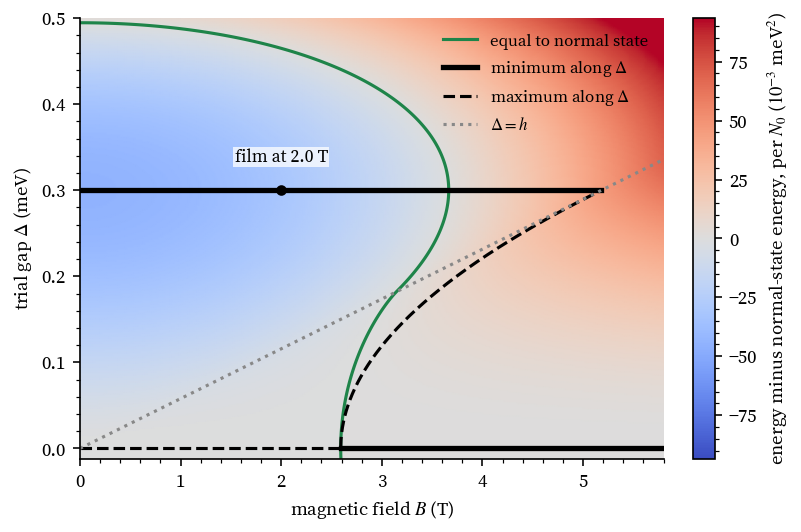

The map shows a mean-field calculation at zero temperature for a thin superconducting film in a magnetic field parallel to its plane. The field acts on the electron spins alone, and the gap $\Delta$ is uniform. The Zeeman energy is $h=\mu_B B$, and $N_0$ is the normal density of states per spin.

## Exercise

**(a)** The field is raised slowly from zero to 5.8 T, then lowered again. Assume that the film leaves a state only when that state stops being a local energy minimum. Describe $\Delta$ during both sweeps, with the fields at which it changes.

**(b)** A second film always takes the state of lowest energy. Find its transition field. Is it the arithmetic, geometric or harmonic mean of the two fields in (a)? Explain the result by converting the fields to Zeeman energies with the dotted line.

**(c)** A normal film is held at 3.0 T. A uniform gap is imposed on it and released, after which $\Delta$ moves towards lower energy. How large must the imposed gap be for superconductivity to develop? Must the energy at that gap already be below that of the normal state?

**(d)** Why does the dashed curve never rise above the dotted line, and what does this imply for a stable gap with $0<\Delta<h$?

## Solution

**(a)** On the way up, the film follows the upper solid line, so its gap stays at 0.30 meV. The line ends where the dashed maximum runs into it, at about 5.2 T, and the gap drops to zero. On the way down, the film follows the lower solid line until that ends at about 2.6 T. The gap then returns to 0.30 meV in one step.

These are the outer limits of the hysteresis. A real film can switch earlier if the other state nucleates somewhere.

**(b)** The two minima have equal energy where the green contour crosses the upper solid line, at about 3.7 T. The candidates are

$$\frac{2.6+5.2}{2}=3.9,\qquad \sqrt{2.6\times5.2}\approx3.7,\qquad \frac{2\times2.6\times5.2}{2.6+5.2}\approx3.5\ \text{T}.$$

The geometric mean fits. At the three fields, the dotted line has heights of about 0.15, 0.21 and 0.30 meV. With $\Delta_0=0.30$ meV for the zero-field gap, these are close to $\Delta_0/2$, $\Delta_0/\sqrt2$ and $\Delta_0$. The middle value follows from an energy balance: pairing gains $\Delta_0^2/2$ per $N_0$, while spin polarisation of the normal state gains $h^2$. The relation is then exact, since

$$\frac{\Delta_0}{2}\,\Delta_0=\left(\frac{\Delta_0}{\sqrt2}\right)^2.$$

**(c)** Go up the vertical line at 3.0 T. It meets the dashed curve near 0.12 meV, the top of the barrier. A smaller gap shrinks to zero; a larger one grows to 0.30 meV.

The green contour is reached only near 0.16 meV. A gap between these two values therefore has more energy than the normal state and still grows. The direction of motion is set by the slope of the energy, not by its sign.

**(d)** Above the dotted line, $\Delta>h$, and the trial state contains no broken pairs. Changing the field shifts its energy relative to the normal state by the same amount for every $\Delta$. The slope, per $N_0$, is therefore independent of field:

$$\frac{d\Omega}{d\Delta}=2\Delta\ln\frac{\Delta}{\Delta_0}.$$

It vanishes only at $\Delta_0$, changing from negative to positive: a minimum. This is why the upper solid line is horizontal, even as the colour along it turns from blue to red.

Below the dotted line, the Zeeman energy pays for some broken pairs, and the slope becomes

$$\frac{d\Omega}{d\Delta}=2\Delta\ln\frac{h+\sqrt{h^2-\Delta^2}}{\Delta_0}.$$

As $\Delta$ grows, the logarithm falls. It can pass through zero only from positive to negative, which makes a maximum. Setting its argument to one gives the dashed curve,

$$\Delta^2=2h\Delta_0-\Delta_0^2,$$

which starts at $h=\Delta_0/2$ and reaches the dotted line at $h=\Delta_0$. Every stationary point with $0<\Delta<h$ is thus a barrier top, and no stable uniform gap exists there. That is why the gap in (a) had to jump.